# How the moiré shift responds to one change

My two targets are resist gratings over polysilicon gratings. Target A has pitch $P_1$ = 500 nm in resist and $P_2$ = 550 nm in polysilicon; target B has the pitches exchanged. The resist is displaced by $a$ and the polysilicon by $b$, both along $+x$, so the overlay is $d=a-b$. I start from $a$ = 2 nm and $b=0$. What happens to the relative fringe shift if I change a pitch or move a layer?

## The relation

I assume thin sinusoidal gratings whose intensity transmittances multiply, and refer lengths to the wafer plane. For A,

$$T=\frac14\left[1+\cos\frac{2\pi(x-a)}{P_1}\right]\left[1+\cos\frac{2\pi(x-b)}{P_2}\right].$$

For unequal pitches within a factor of two, the difference frequency is the lowest nonzero frequency in $T$. I assume the imaging passes the mean and this beat and rejects the rest:

$$T_{\rm img}=\frac14+\frac18\cos\left[2\pi\left(\frac{x-a}{P_1}-\frac{x-b}{P_2}\right)\right].$$

The fringe period is $\Lambda=P_1P_2/|P_2-P_1|$. I follow the crest of zero phase in A and exchange the pitches for B:

$$X_A=b+\frac{P_2}{P_2-P_1}\,d,\qquad X_B=b-\frac{P_1}{P_2-P_1}\,d.$$

The relative shift is

$$S=X_A-X_B=Gd,\qquad G=\frac{P_1+P_2}{P_2-P_1}=1+\frac{2P_1}{P_2-P_1}.$$

## Predictions

At fixed $P_1$, $G-1$ is inversely proportional to the mismatch $P_2-P_1$. My starting gain is $G$ = 21, so this term dominates.

1. **Halve the mismatch** ($P_2$ = 525 nm). $G-1$ doubles, so $S$ slightly less than doubles.
2. **Double the mismatch** ($P_2$ = 600 nm). $S$ falls to slightly more than half.
3. **Reverse the mismatch** ($P_2$ = 450 nm). $G-1$ changes sign, so $S$ reverses and its magnitude drops by $2d$.
4. **Double both pitches.** $G$ depends on their ratio, so $S$ stays while $\Lambda$ doubles.
5. **Move the polysilicon to $b=2a$.** The overlay reverses, and $S$ reverses at equal magnitude.
6. **Move both layers by 10 nm.** Both fringes follow by that distance, and $S$ stays.

Does more gain sharpen the overlay reading? I assume independent fringe-phase errors of standard deviation $\sigma$ = 0.01 rad in each target, the same in every case. Each crest is then uncertain by $\Lambda\sigma/2\pi$, and $d=S/G$ by

$$\sigma_d=\frac{\sqrt2\,\Lambda\sigma}{2\pi|G|}=\frac{\sqrt2\,\sigma}{2\pi}\,\frac{P_1P_2}{P_1+P_2}.$$

The mismatch cancels. Since $\partial\ln\sigma_d/\partial\ln P_2=P_1/(P_1+P_2)$, I predict to first order that change 1 lowers $\sigma_d$ by 2.16 %.

## Calculation

The model gives these values, all in nm:

| Case | $\Lambda$ | $X_A$ | $X_B$ | $S$ | $\sigma_d$ |
|---|---|---|---|---|---|
| Start | 5500 | 22.0 | -20.0 | 42.0 | 0.589 |
| 1 | 10500 | 42.0 | -40.0 | 82.0 | 0.576 |
| 2 | 3000 | 12.0 | -10.0 | 22.0 | 0.614 |
| 3 | 4500 | -18.0 | 20.0 | -38.0 | 0.533 |
| 4 | 11000 | 22.0 | -20.0 | 42.0 | 1.18 |
| 5 | 5500 | -18.0 | 24.0 | -42.0 | 0.589 |
| 6 | 5500 | 32.0 | -10.0 | 42.0 | 0.589 |

Changes 1, 2 and 3 multiply $S$ by 1.95, 0.524 and −0.905, as I predicted. Change 1 lowers $\sigma_d$ by 2.22 %: at fixed phase error, the longer fringe period takes back nearly all of the added gain.

Compared with the gain $G$ and the fringe period $\Lambda$, the overlay uncertainty $\sigma_d$ hardly responds to the mismatch. I plot each, divided by its starting value, against $P_2-P_1$ at fixed $P_1$ = 500 nm and $\sigma$ = 0.01 rad. As the mismatch shrinks, $G$ and $\Lambda$ climb steeply and almost together, so $\sigma_d\propto\Lambda/|G|$ falls only slightly.

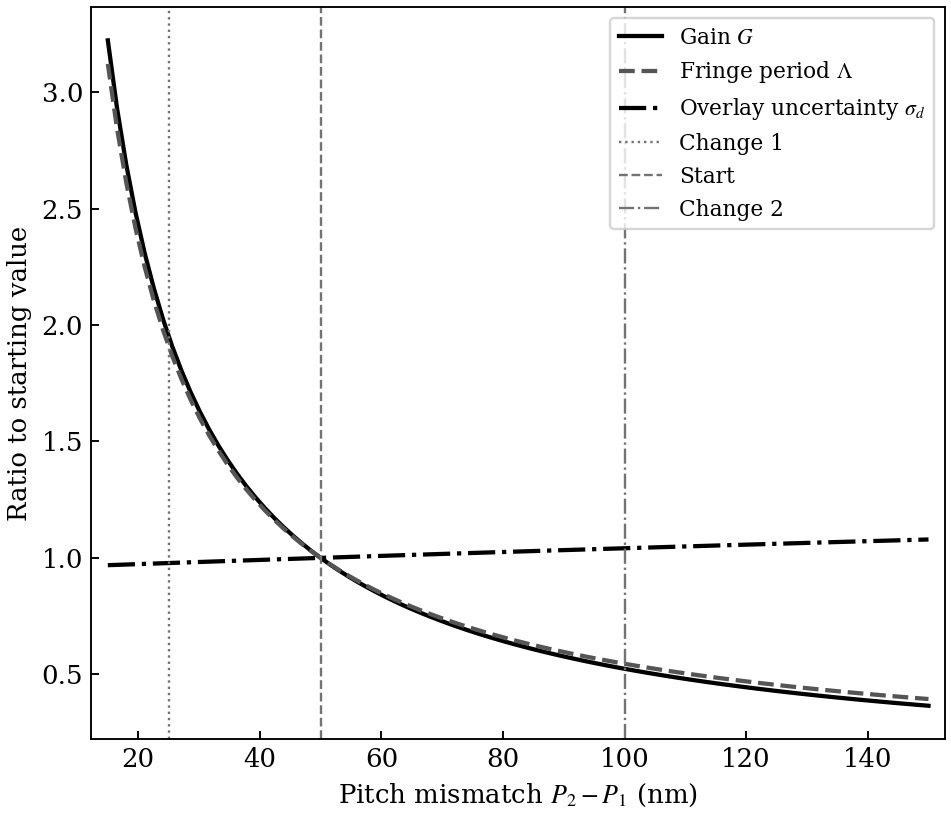

